# Free-ligand stabilisation of a disproportionating copper(I) precursor

**Problem.** A copper(I) precursor CuXL, with a singly charged anionic ligand X and a neutral ligand L, disproportionates according to

$$2\,\mathrm{CuXL(g)} \rightleftharpoons \mathrm{Cu(s)} + \mathrm{CuX_2(g)} + 2\,\mathrm{L(g)}. \tag{1}$$

Find the pressure of free ligand above which this reaction is thermodynamically suppressed. Determine how the condition responds to dilution and temperature, and what free ligand achieves when the vapour initially contains no $\mathrm{CuX_2}$. Illustrate the results with a model of Cu(hfac)(2-butyne).

## 1. Premises and conventions

Write A for CuXL and B for $\mathrm{CuX_2}$.

1. The system has a uniform temperature $T$ and exchanges no work other than pressure–volume work.
2. A, B, L and any inert carrier gas form an ideal gas mixture. None of them condenses.
3. Copper, where present, is a pure bulk solid of unit activity. Its volume and surface energy are set to zero, so its chemical potential depends on $T$ alone.
4. Reaction (1) is the single reaction of the model.
5. A capital $P_i$ denotes a partial pressure, and $p_i=P_i/P^\circ$ is the reduced pressure. The standard pressure is $P^\circ$ = 100000 Pa.

Reaction quantities refer to (1) as written, that is, to one mole of copper formed from two moles of precursor. Disproportionation is called *suppressed* when a forward step of (1) would raise the thermodynamic potential of the system.

## 2. Gibbs energy of reaction

Let $\xi$ be the extent of reaction. The stoichiometry gives

$$dn_\mathrm{A}=-2\,d\xi,\qquad dn_\mathrm{Cu}=dn_\mathrm{B}=d\xi,\qquad dn_\mathrm{L}=2\,d\xi .$$

At fixed temperature and total pressure the Gibbs energy changes by $dG=\sum_i\mu_i\,dn_i$. At fixed temperature and volume the same sum is the change $dF$ of the Helmholtz energy. In both cases the change equals $\Delta_rG\,d\xi$, where

$$\Delta_rG=\mu_\mathrm{Cu}+\mu_\mathrm{B}+2\mu_\mathrm{L}-2\mu_\mathrm{A}. \tag{2}$$

By premises 2 and 3, the chemical potentials are

$$\mu_i=\mu_i^\circ(T)+RT\ln p_i\quad(i=\mathrm{A,B,L}),\qquad \mu_\mathrm{Cu}=\mu_\mathrm{Cu}^\circ(T),$$

with $R$ the gas constant. Inserting them in (2) and collecting the logarithms gives

$$\Delta_rG=\Delta_rG^\circ+RT\ln Q,\qquad Q=\frac{p_\mathrm{B}\,p_\mathrm{L}^2}{p_\mathrm{A}^2}, \tag{3}$$

where $\Delta_rG^\circ=\mu_\mathrm{Cu}^\circ+\mu_\mathrm{B}^\circ+2\mu_\mathrm{L}^\circ-2\mu_\mathrm{A}^\circ$. Copper is absent from the reaction quotient $Q$ because its activity is one.

Equilibrium with the solid requires $\Delta_rG=0$. The value of $Q$ there is the equilibrium constant,

$$K=\exp\!\left(-\frac{\Delta_rG^\circ}{RT}\right), \tag{4}$$

which depends on temperature and not on composition. Eliminating $\Delta_rG^\circ$ between (3) and (4) yields

$$\Delta_rG=RT\ln\frac{Q}{K}. \tag{5}$$

## 3. The suppression criterion

By the second law, a spontaneous change satisfies $\Delta_rG\,d\xi\le 0$. A forward step has $d\xi>0$, so it is excluded when $\Delta_rG>0$. The logarithm is an increasing function, and by (5) this condition is equivalent to $Q>K$:

$$\frac{p_\mathrm{B}\,p_\mathrm{L}^2}{p_\mathrm{A}^2}>K .$$

Take all three pressures to be positive. Multiplying by $p_\mathrm{A}^2/p_\mathrm{B}$ preserves the inequality, and so does taking the positive square root. Hence

$$\boxed{\,p_\mathrm{L}>p_\mathrm{L}^*=p_\mathrm{CuXL}\sqrt{\frac{K}{p_\mathrm{CuX_2}}}\,} \tag{6}$$

The pressures in (6) are those actually present in the mixture. Substituting $p_i=P_i/P^\circ$ gives the threshold in pressure units:

$$P_\mathrm{L}^*=P_\mathrm{A}\sqrt{\frac{KP^\circ}{P_\mathrm{B}}}. \tag{7}$$

One factor $P^\circ$ remains under the root because (1) turns two gas molecules into three.

Since $Q/K=(p_\mathrm{L}/p_\mathrm{L}^*)^2$, equation (5) becomes

$$\Delta_rG=2RT\ln\frac{p_\mathrm{L}}{p_\mathrm{L}^*}. \tag{8}$$

There are three cases.

- For $p_\mathrm{L}<p_\mathrm{L}^*$, deposition of copper lowers the thermodynamic potential.
- For $p_\mathrm{L}=p_\mathrm{L}^*$, the gas is in equilibrium with copper.
- For $p_\mathrm{L}>p_\mathrm{L}^*$, deposition is suppressed. If copper is present, the reverse reaction is favoured and consumes it. If none is present, the reverse reaction lacks a reactant and the composition stays unchanged.

The free ligand thus acts by raising $\mu_\mathrm{L}$ on the product side, while $K$ keeps its value.

## 4. Dilution and total pressure

At fixed temperature and volume, adding L raises $p_\mathrm{L}$ and leaves $p_\mathrm{A}$ and $p_\mathrm{B}$ unchanged, so $Q$ rises. Adding an inert gas under these conditions changes none of the three pressures and has no effect on $Q$.

At fixed reduced total pressure $p_\mathrm{tot}$, an added gas also dilutes the others. Let $n$ be the total amount of gas, including an amount $n_\mathrm{I}$ of inert carrier. Dalton's law, $p_i=p_\mathrm{tot}\,n_i/n$, gives

$$Q=p_\mathrm{tot}\,\frac{n_\mathrm{B}\,n_\mathrm{L}^2}{n_\mathrm{A}^2\,n}.$$

Differentiating with the other amounts held fixed,

$$\frac{\partial\ln Q}{\partial n_\mathrm{L}}=\frac{2}{n_\mathrm{L}}-\frac1n>0,\qquad \frac{\partial\ln Q}{\partial n_\mathrm{I}}=-\frac1n<0. \tag{9}$$

The first sign follows from $n_\mathrm{L}<n$. Added ligand therefore stabilises the precursor at fixed total pressure too, whereas added carrier gas destabilises it.

At fixed mole fractions $Q$ is proportional to $p_\mathrm{tot}$. A mixture with $Q>K$ consequently reaches the threshold when it is expanded isothermally by the volume factor $Q/K$.

## 5. Temperature

Add the premise that the standard reaction enthalpy $\Delta_rH^\circ$ and entropy $\Delta_rS^\circ$ are constant over the temperatures considered. With $\Delta_rG^\circ=\Delta_rH^\circ-T\Delta_rS^\circ$, equation (4) reads

$$\ln K=-\frac{\Delta_rH^\circ}{RT}+\frac{\Delta_rS^\circ}{R}. \tag{10}$$

Because $p_\mathrm{L}^*$ is proportional to $K^{1/2}$, at fixed $p_\mathrm{A}$ and $p_\mathrm{B}$

$$\frac{d\ln p_\mathrm{L}^*}{dT}=\frac{\Delta_rH^\circ}{2RT^2}.$$

An endothermic disproportionation thus requires more free ligand as the temperature rises.

By (10), the condition $Q>K$ is equivalent to $\Delta_rH^\circ/T>\Delta_rS^\circ-R\ln Q$. When both $\Delta_rH^\circ$ and $\Delta_rS^\circ-R\ln Q$ are positive, a gas held at given partial pressures is stable for

$$T<T^*=\frac{\Delta_rH^\circ}{\Delta_rS^\circ-R\ln Q}. \tag{11}$$

## 6. Finite conversion in a closed vessel

Consider a vessel of fixed volume $V$ and temperature $T$ that initially holds no solid. Let the initial reduced pressures of A, B and L be $a$, $b$ and $\ell$. With $x=\xi RT/(P^\circ V)$, the ideal gas law gives

$$p_\mathrm{A}=a-2x,\qquad p_\mathrm{B}=b+x,\qquad p_\mathrm{L}=\ell+2x .$$

For $0<x<a/2$,

$$\frac{d\ln Q}{dx}=\frac{1}{b+x}+\frac{4}{\ell+2x}+\frac{4}{a-2x}>0. \tag{12}$$

The Helmholtz energy obeys $dF=P^\circ V\ln(Q/K)\,dx$. If (6) holds initially, (12) shows that $Q>K$ along the whole forward path, so $F$ rises throughout. The criterion therefore excludes finite conversions as well as infinitesimal ones.

**Vapour initially free of $\mathrm{CuX_2}$.** As $p_\mathrm{B}\to0$, the threshold (6) diverges. No finite ligand pressure then suppresses the first step of the reaction, but the ligand limits how far it proceeds.

For $b=0$, $Q$ increases monotonically from zero at $x=0$ to infinity as $x\to a/2$. There is thus a single equilibrium state, and it is the minimum of $F$. Let $f=2x/a$ be the fraction of precursor converted, so that

$$p_\mathrm{A}=a(1-f),\qquad p_\mathrm{B}=\tfrac12af,\qquad p_\mathrm{L}=\ell+af .$$

Setting $Q=K$ gives the equation for the equilibrium fraction:

$$f\,(\ell+af)^2=2aK\,(1-f)^2. \tag{13}$$

For $\ell>0$, the inequalities $1-f<1$ and $\ell+af>\ell$ imply

$$f<\frac{2aK}{\ell^2}. \tag{14}$$

As $\ell\to\infty$, this bound forces $f\to0$, and (13) then gives $f\ell^2\to2aK$. In this limit the conversion falls as the inverse square of the added ligand pressure.

To keep the equilibrium conversion at or below a chosen value $f_m$, monotonicity requires $Q\ge K$ at $f=f_m$. Inserting the pressures at that conversion and solving for $\ell$ gives

$$\ell\ge(1-f_m)\sqrt{\frac{2aK}{f_m}}-af_m. \tag{15}$$

## 7. Numerical illustration: Cu(hfac)(2-butyne)

Take X = hfac (hexafluoroacetylacetonate) and L = 2-butyne, $\mathrm{C_4H_6}$:

$$2\,\mathrm{Cu(hfac)(C_4H_6)(g)}\rightleftharpoons\mathrm{Cu(s)}+\mathrm{Cu(hfac)_2(g)}+2\,\mathrm{C_4H_6(g)} .$$

Assume the model parameters $\Delta_rH^\circ$ = 80 kJ/mol and $\Delta_rS^\circ$ = 150 J/(mol K). All results below belong to this model and are not measured properties of the compound. The given conditions are $T$ = 350 K, a precursor pressure $P_\mathrm{A}$ = 100 Pa and a $\mathrm{Cu(hfac)_2}$ pressure $P_\mathrm{B}$ = 1 Pa.

**Threshold.** The standard Gibbs energy of reaction is 27.5 kJ/mol, so (4) gives $K$ = 7.87 × 10⁻⁵. The reduced pressures are $p_\mathrm{A}$ = 0.00100 and $p_\mathrm{B}$ = 1.00 × 10⁻⁵, whence $\sqrt{K/p_\mathrm{B}}$ = 2.81. By (7), disproportionation is suppressed when the 2-butyne pressure exceeds

$P_\mathrm{L}^*$ = **281 Pa**.

Equations (3), (8) and (11) give the following values for one ligand pressure on each side of the threshold.

| $P_\mathrm{L}$ (Pa) | $Q/K$ | $\Delta_rG$ (kJ/mol) | $T^*$ (K) | Favoured direction |
|---|---|---|---|---|
| 100 | 0.127 | −6.00 | 326 | copper deposition |
| 1000 | 12.7 | 7.40 | 386 | copper removal, if copper is present |

The second mixture reaches the threshold on isothermal expansion by a factor of 12.7, or on heating to 386 K at fixed partial pressures.

**The same precursor charge without initial $\mathrm{Cu(hfac)_2}$.** For a closed vessel at 350 K filled with 100 Pa of precursor, solving (13) gives these equilibrium conversions.

| Added 2-butyne (Pa) | Precursor converted (%) |
|---|---|
| 0 | 38.9 |
| 100 | 10.4 |
| 1000 | 0.157 |

The last entry agrees with the bound (14) to within one per cent of its value. By (15), holding the conversion of the model precursor at or below 1 % requires an initial 2-butyne pressure of at least **392 Pa**.

The equilibrium conversion falls only slowly from its ligand-free value of 38.9 % at first, then approaches the inverse-square bound (14) from below as more 2-butyne is added. The figure shows the solution of (13) and this bound on logarithmic axes, for the model vessel at 350 K filled with 100 Pa of precursor and no $\mathrm{Cu(hfac)_2}$. The bound exceeds complete conversion at the lowest pressures, but it is already a close estimate where the conversion crosses the 1 % target, at 392 Pa.

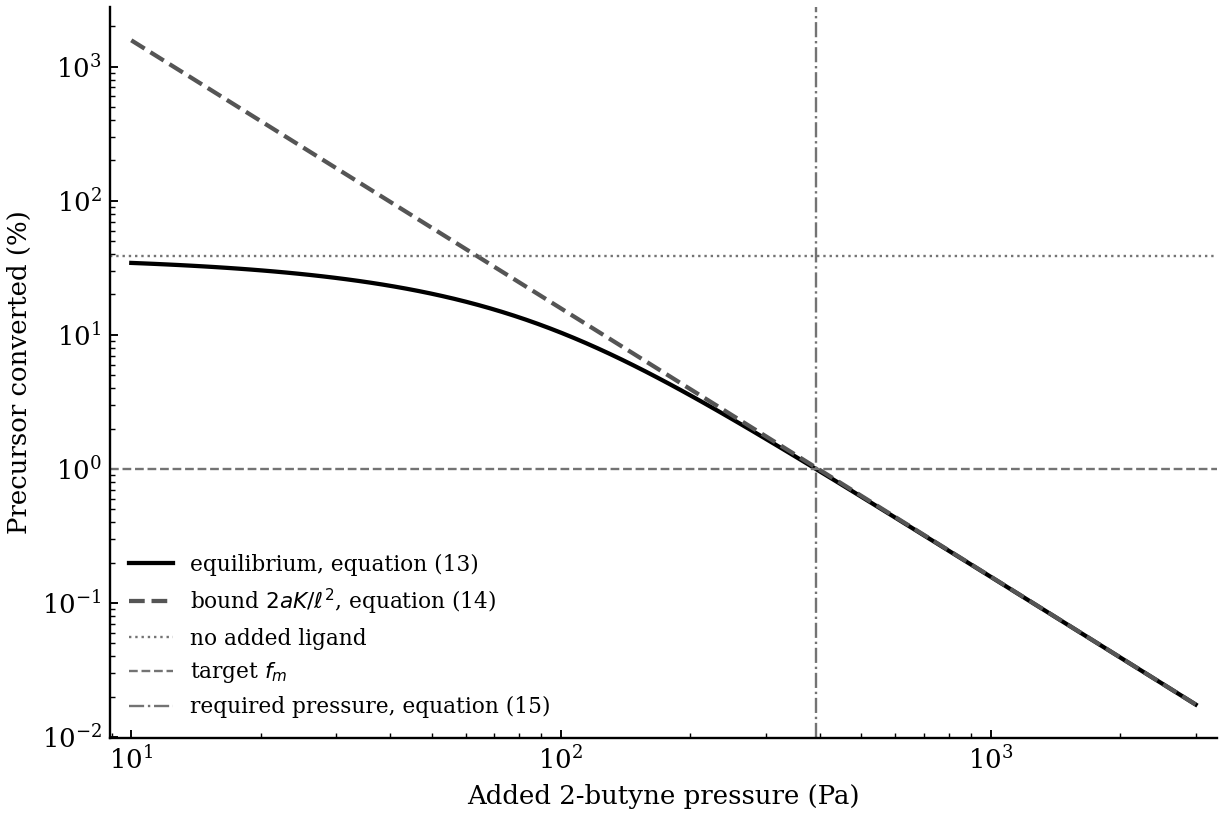

